Appendix. Front flatness and the optimal half-width of a narrow band

1. The flat-front optimum

A level-set calculation represents a moving front as the zero contour of a function sampled on a grid of N^d nodes. Lengths are measured in cells, so there is one node per unit volume. The narrow band of half-width k consists of the nodes within a distance k of the front at the moment when the band is built, and it stays fixed until the next rebuild. Each time step costs A per band node. Each rebuild visits the full grid and costs B per node, whatever the shape of the front.

No point of the front moves more than C cells in one step. A rebuild is scheduled every k/C steps, the shortest time in which the front can reach the edge of the band; no cells are reserved for the difference stencil. We treat k and k/C as continuous, equate the number n(k) of band nodes to the volume of the band, and take the band to stay clear of the top and bottom of the grid. A cycle consists of one rebuild and the steps up to the next. The quantity to be minimised is its cost per step,

f(k) = A n(k) + BCN^d/k.   (1)

A flat front parallel to the top face of the grid has n(k) = 2k·N^(d−1). The derivative df/dk = 2AN^(d−1) − BCN^d/k² then increases with k and vanishes at

k₀ = √(½BCN/A),   (2)

which is therefore the minimum. The two terms of (1) are equal there, and the least cost is f₀ = 4Ak₀N^(d−1).

2. Where flatness enters

The second term of (1) rests on the cost of a rebuild and on the bound C, and neither refers to the shape of the front. Flatness enters through the node count n(k). We now drop it and keep the other premises.

Take d = 2, and let the front at the start of a cycle be a smooth curve y = h(x), periodic across the grid width N. Primes denote derivatives with respect to x, and ⟨…⟩ is the average over x. The length L of the front, relative to that of a flat one, is

λ = L/N = ⟨√(1 + h′²)⟩ ≥ 1.   (3)

Let ℓ be the arc length, r(ℓ) the position on the front, t the unit tangent and ν the upward unit normal. Define the curvature κ by dν/dℓ = −κt. A point at signed distance u along the normal lies at r + uν. Its derivatives with respect to ℓ and u are the perpendicular vectors (1 − κu)t and ν, so the area element is (1 − κu) du dℓ as long as κu < 1.

To integrate this element over the band, each point must be counted once. Define R = 1/max|h″|. The lower half of a circle of radius R, regarded as a graph, has a second derivative of at least 1/R, and hence of at least h″. If it touches the front from above, the two curves share height and slope at the contact, and the arc nowhere passes below the front. The same argument holds for a circle touching from below. A point with |u| < R thus has the foot of its normal as its unique nearest point on the front. Moreover |κ| ≤ |h″| ≤ 1/R, which keeps the area element positive.

For k < R, integration over −k ≤ u ≤ k and 0 ≤ ℓ ≤ L gives

n(k) = ∬ (1 − κu) du dℓ = 2kL.   (4)

Per unit length of front, the concave side of the band loses an area |κ|k²/2 and the convex side gains the same amount. The curvature cancels, and the shape acts on the cost through the length L.

3. The corrected optimum

With (4), the cost per step is f(k) = 2AkL + BCN²/k. Its minimum lies at k* and has the value f*, where

k* = √(BCN²/(2AL)) = k₀/√λ,   f* = 4Ak*L = f₀√λ.   (5)

If 2k* < R, this is the least cost among all half-widths, including those to which (4) does not apply. Any band wider than 2k* contains the band of half-width 2k*, whose update cost 4Ak*L already equals f*.

For small slopes, expansion of the square root in (3) gives λ = 1 + ⟨h′²⟩/2 − ⟨h′⁴⟩/8 + …. Inserting this in (5), we find

k*/k₀ = 1 − ⟨h′²⟩/4 + (⟨h′⁴⟩/16 + 3⟨h′²⟩²/32) + ….   (6)

The first correction narrows the band by a fraction equal to one quarter of the mean square slope. To the same order, the least cost rises by that fraction.

The first correction also supplies a bound at any slope. The inequality √(1 + h′²) ≤ 1 + h′²/2 gives λ − 1 ≤ ⟨h′²⟩/2. The convex function 1/√λ lies above its tangent at λ = 1, so that 1/√λ ≥ 1 − (λ − 1)/2. Together these yield

1 − ⟨h′²⟩/4 ≤ k*/k₀ ≤ 1.   (7)

Suppose that the flat-front value k₀ is retained on the curved front, with k₀ < R. The cost is then f(k₀) = f₀(λ + 1)/2, which exceeds f* by the fraction

P = (λ + 1)/(2√λ) − 1 = (√λ − 1)²/(2√λ).   (8)

Its leading term is ⟨h′²⟩²/32. The optimum therefore shifts at second order in the slope, whereas the penalty for ignoring the shift begins at fourth order.

4. Size of the correction in resist development

Consider two-dimensional resist development with N = 2000 and C = 0.1, the front being the boundary between developer and undissolved resist. With an assumed cost ratio B/A = 4, equation (2) gives k₀ = 20.0 cells and a rebuild every 200 steps. The cost f₀ is 4.0% of the cost AN² of updating the full grid.

As a model of a partly developed periodic pattern, take

h(x) = N/2 + a cos(2πx/p),

with an assumed period p = 500 cells and amplitude a. The largest slope is s = 2πa/p, and R = p²/(4π²a). The averages are ⟨h′²⟩ = s²/2 and ⟨h′⁴⟩ = 3s⁴/8, so (6) becomes

k*/k₀ = 1 − s²/8 + 3(s²/8)² + …,   (9)

and the leading term of P is ½(s²/8)². For comparison at any slope, put θ = 2πx/p and m = s²/(1 + s²). Then 1 + h′² = (1 + s²)(1 − m cos²θ), and (3) gives

λ = (2/π) √(1 + s²) E(m),   (10)

where E(m) is the integral of √(1 − m sin²θ) over 0 ≤ θ ≤ π/2.

The table lists results for four assumed amplitudes, with a, R and the half-widths in cells. The column k* follows from (5) and (10), and P from (8). Every row satisfies 2k* < R and k₀ < R, and the bands stay inside the grid.

a | s | R | λ | k₀(1 − s²/8) | k* | P (%)
20 | 0.251 | 317 | 1.016 | 19.84 | 19.85 | 0.0030
40 | 0.503 | 158 | 1.060 | 19.37 | 19.42 | 0.043
80 | 1.01 | 79.2 | 1.218 | 17.47 | 18.12 | 0.49
160 | 2.01 | 39.6 | 1.683 | 9.89 | 15.42 | 3.4

At a = 40 cells the first correction reduces the half-width by 3.16%, or 0.63 cell. The full expression gives 2.89%, or 0.58 cell. Solving (5) and (10) for k* = k₀ − 1 shows that the shift reaches a whole cell at s = 0.68, an amplitude of 54 cells.

In the last two rows s exceeds 1, and the first correction serves as the bound (7). At a = 160 cells it overstates the narrowing by a factor of 2.2. There the optimum is 23% below k₀ and the least cost is 30% above f₀, while retaining k₀ costs 3.4% more than the optimum.

The full optimum k* from (5) and (10) is compared in the figure with the first correction k₀(1 − s²/8) as the amplitude a grows, at fixed p = 500 cells, N = 2000, C = 0.1 and B/A = 4. Both curves start from the flat-front value k₀ = 20.0 cells and stay close up to a = 54 cells, where the shift reaches one cell. At larger amplitudes the first correction falls increasingly far below k*, remaining a lower bound as (7) requires.

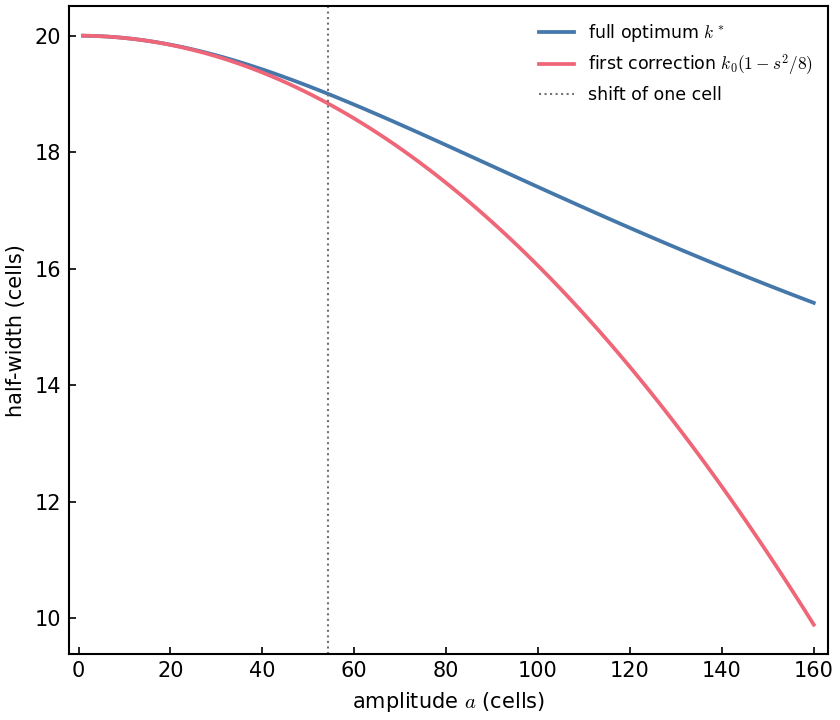

By (5) and (8), these percentages are fixed by λ. They belong to the model profile and are independent of the assumed ratio B/A as long as the conditions on R and the grid hold, whereas the shift in cells scales as √(B/A).